Overetch needed to clear N contact holes with random clearing times

1. Premises and conventions

I consider N contact holes etched through SiO2 down to silicide. The clearing time Tᵢ of hole i is the time, counted from the start of the oxide etch, at which its last oxide is removed and the silicide is exposed. I use four premises.

(a) Every clearing time has the same Gaussian distribution, with mean t₀ and standard deviation s t₀. The number s > 0 is the relative deviation. I write
Tᵢ = t₀ (1 + s Zᵢ),
where Zᵢ is a standard normal variable, with mean 0 and variance 1.

(b) The Zᵢ are independent of one another. I mark below where this is used.

(c) The etch stops at one common time t for all holes. Hole i is left uncleared if Tᵢ > t.

(d) The tolerated expected number m of uncleared holes satisfies 0 < m < N/2. It need not be an integer, because it is an average over repetitions of the process.

I measure the overetch from the mean clearing time and express it as a fraction x of that time:
t = t₀ (1 + x).
The task is to find x from N, m and s.

2. Probability that one hole is left uncleared

I insert the two expressions for Tᵢ and t into Tᵢ > t:
t₀ (1 + s Zᵢ) > t₀ (1 + x).
Division by t₀ > 0, subtraction of 1 and division by s > 0 give
Zᵢ > x/s.
So the overetch enters through its ratio to the relative deviation. I call this ratio z = x/s.

The standard normal density and its upper tail are
φ(u) = exp(−u²/2)/√(2π),
Q(z) = ∫ φ(u) du, from u = z to ∞.
With the substitution u = √2 v, du = √2 dv, the tail becomes
Q(z) = (1/√π) ∫ exp(−v²) dv, from v = z/√2 to ∞.
The complementary error function is defined as erfc(y) = (2/√π) ∫ exp(−v²) dv, from y to ∞. Hence
Q(z) = ½ erfc(z/√2).
This is the probability that a given hole is uncleared at time t₀ (1 + z s).

3. Expected number of uncleared holes

Let Kᵢ = 1 if hole i is uncleared and Kᵢ = 0 if it is cleared. The number of uncleared holes is K = K₁ + … + K_N. The mean of each Kᵢ is Q(z), and the mean of a sum is the sum of the means, so
E[K] = N Q(z).
This step does not use independence. Setting the mean equal to m gives the condition

N erfc(z/√2)/2 = m, with overetch x = z s.   (A)

The condition has one positive solution. The derivative Q′(z) = −φ(z) is negative, so Q falls strictly from Q(0) = ½ towards 0 as z → ∞. The value m/N lies between 0 and ½ by premise (d), and Q takes it at one z > 0.

The total etch time is therefore t = t₀ (1 + z s), and the overetch time is z s t₀.

4. What m says about a fully cleared set

A nonzero K is at least 1. Therefore the probability of one or more uncleared holes cannot exceed the mean of K:
P(K ≥ 1) ≤ m.
This bound also holds for correlated holes.

With premise (b) I can go further. All holes are cleared with probability
P₀ = (1 − m/N)^N.
To bound it I put p = m/N and write
ln(1 − p) = −∫ du/(1 − u), from u = 0 to p.
The integrand lies between 1 and 1/(1 − p), so
−p/(1 − p) ≤ ln(1 − p) ≤ −p.
Multiplication by N and exponentiation give
exp[−m/(1 − m/N)] ≤ P₀ ≤ exp(−m).
At fixed m both bounds approach exp(−m) as N → ∞. In this limit a required probability P₀ of a fully cleared set translates into m = −ln P₀.

5. Two bounds on the Gaussian tail

To see how z grows with N/m, I need Q at large z. For u > z > 0 the factor u/z exceeds 1, so
Q(z) < (1/z) ∫ u φ(u) du, from z to ∞.
Since φ′(u) = −u φ(u), the integral equals φ(z), and
Q(z) < φ(z)/z.   (B)

For a lower bound I examine the difference
g(z) = Q(z) − z φ(z)/(1 + z²).
The derivative of the second term, without its minus sign, is
φ(z) [(1 − z²)/(1 + z²)² − z²/(1 + z²)] = φ(z) (1 − 2z² − z⁴)/(1 + z²)².
Therefore
g′(z) = −φ(z) [(1 + z²)² + 1 − 2z² − z⁴]/(1 + z²)² = −2 φ(z)/(1 + z²)².
This is negative, so g decreases. Both terms of g vanish as z → ∞, so g approaches 0 from above, and g(z) > 0 at every finite z. This means
Q(z) > z φ(z)/(1 + z²).   (C)

6. Growth of z with the number of holes

I define L = ln(N/m). Condition (A) then reads L = −ln Q(z). Taking minus the logarithm of (B) and (C) and multiplying by 2 gives
z² + ln(2πz²) < 2L < z² + ln(2πz²) + 2 ln(1 + 1/z²).
Equivalently,
2L = z² + ln(2πz²) + δ, with 0 < δ < 2 ln(1 + 1/z²).   (D)

As N/m → ∞, Q(z) → 0. Because Q is positive at every finite z and decreases, this requires z → ∞. I divide (D) by z². The terms ln(2πz²)/z² and δ/z² then vanish, so 2L/z² → 1. This is the growth law

z ~ √(2 ln(N/m)) for N/m → ∞,   (E)

where the sign ~ means that the ratio of the two sides tends to 1.

The next term follows from the same relation. Let
z₁ = √(2L − ln(4πL)),
with L large enough for a positive radicand. Subtracting z₁² from z² = 2L − ln(2πz²) − δ gives
z² − z₁² = ln(4πL) − ln(2πz²) − δ = ln(2L/z²) − δ.
Both terms on the right tend to 0. Division by z + z₁ shows that z − z₁ tends to 0 as well. So z₁ approaches z in absolute difference, which is a stronger statement than (E).

7. A closed upper estimate and a way to solve for z

I can also bound z on the safe side at finite N/m. With u = z + w,
Q(z) = exp(−z²/2) ∫ φ(w) exp(−z w) dw, from w = 0 to ∞.
For z > 0 the factor exp(−z w) is below 1 for w > 0, and the integral of φ from 0 to ∞ is ½. Hence
Q(z) < ½ exp(−z²/2).
With Q(z) = m/N this gives
z < z_a, where z_a = √(2 ln(N/(2m))).   (F)
An overetch of z_a s therefore leaves fewer than m holes in the mean. The leading form √(2 ln(N/m)) is larger still, so it also errs towards longer etching.

How close do the closed forms come to the solution of (A) at finite N/m? The plot shows all of them as functions of N/m, the only parameter on which z depends. The leading form and z_a stay visibly above the solution over the whole range, whereas z₁ lies below it at small N/m and soon becomes almost indistinguishable from it.

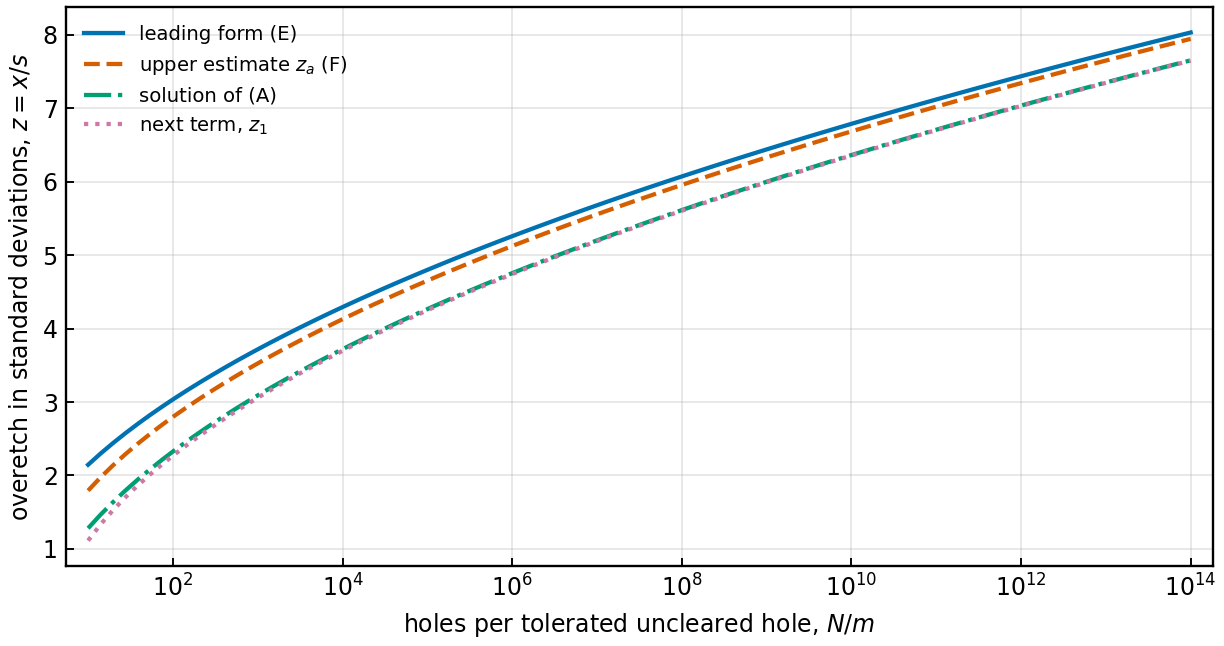

The root of (A) follows from Newton's method applied to
f(z) = L + ln Q(z).
I define h(z) = φ(z)/Q(z), so that f′(z) = −h(z). One Newton step is
z_new = z_old + [L + ln Q(z_old)]/h(z_old).
Differentiating h with φ′ = −zφ and Q′ = −φ gives
h′ = h (h − z).
Bound (B) states h > z, so h′ > 0 and f is concave as well as decreasing. The tangent of a concave function lies on or above it. Starting from z_a, which lies to the right of the root, each step moves left without passing the root. The sequence is decreasing and bounded below, so it converges. At its limit the step is zero, hence f = 0, and the limit is the solution of (A).

8. Cost of more holes and of stopping early

At fixed m and s, L changes with N as dL = d ln N. Differentiating L = −ln Q(z) gives dL/dz = h(z), so
dx/d ln N = s/h(z) < s/z.
Since z increases with N, ten times as many holes raise z by less than ln(10)/z, with z taken at the original N.

The converse is the growth of the residue when the etch stops early. If the overetch is short by s t₀, then z is replaced by z − 1. From d ln Q/du = −h(u),
Q(z − 1) = Q(z) exp[∫ h(u) du], from u = z − 1 to z.
For z ≥ 1, h(u) > u on the interior of this interval, and the integral exceeds z − ½. The expected number of uncleared holes is thus multiplied by more than exp(z − ½).

9. Silicide removed during the overetch

I add one premise for the stop layer:

(e) From the moment of clearing, silicide is removed at a constant rate r, equal in all holes.

Let H be the oxide thickness. I define the selectivity as
Σ = (H/t₀)/r,
that is, the oxide thickness per mean clearing time divided by the silicide rate. A cleared hole is exposed for
t − Tᵢ = t₀ s (z − Zᵢ),
and loses the silicide thickness
dᵢ = r t₀ s (z − Zᵢ) = H s (z − Zᵢ)/Σ.
A hole that clears at the mean time has Zᵢ = 0 and loses z s H/Σ.

The early holes lose more. The Gaussian is symmetric, so the expected number with Zᵢ < −z is again N Q(z) = m. Apart from these, no hole loses more than 2 z s H/Σ. If the permitted loss is d, the required selectivity is

Σ = 2 z s H/d.   (G)

The bounding early time t₀ (1 − z s) is positive if z s < 1. Under the same condition the Gaussian's unphysical negative times fall within the expected m early holes, because they belong to Zᵢ < −1/s < −z.

With (G), the mean number of holes that are either uncleared or overexposed is 2m. By the argument of section 4, the probability that any such hole occurs is at most 2m, with or without independence.

10. Numerical illustration: contact holes in SiO2 on silicide

I take a model set of N = 4 × 10⁹ contact holes and tolerate m = 0.01 uncleared holes in the mean. The oxide thickness is 400 nm, the mean clearing time is 80 s, and the permitted silicide loss is 8 nm. The relative deviation s = 0.03 is an assumed parameter. The results below belong to this model.

The permitted probability per hole is m/N = 2.50 × 10⁻¹², and L = ln(N/m) = 26.71. The upper estimate (F) gives z_a = 7.214. Two Newton steps from there give 6.912 and then 6.906. The numerical root of (A) is
z = 6.906.
For comparison, the leading form (E) gives 7.310, and the form with the next term gives z₁ = 6.900.

The required overetch is
x = z s = 20.7 % of the mean clearing time,
or 16.6 s. The etch therefore stops at t = 96.6 s. With independent holes, the probability that all of them are clear is exp(−m) = 0.9900 in the limit of section 4.

Ten times as many holes at the same m would require z = 7.225, which raises the overetch by 0.96 percentage points. Stopping the original set earlier by s t₀ = 2.40 s would leave 7.0 uncleared holes in the mean instead of 0.01.

For the silicide, (G) requires a selectivity of Σ = 20.7. At this value a hole that clears at the mean time loses 4 nm. A hole that clears at t₀ (1 − z s) = 63.4 s is exposed for 33.1 s and loses the full permitted 8 nm.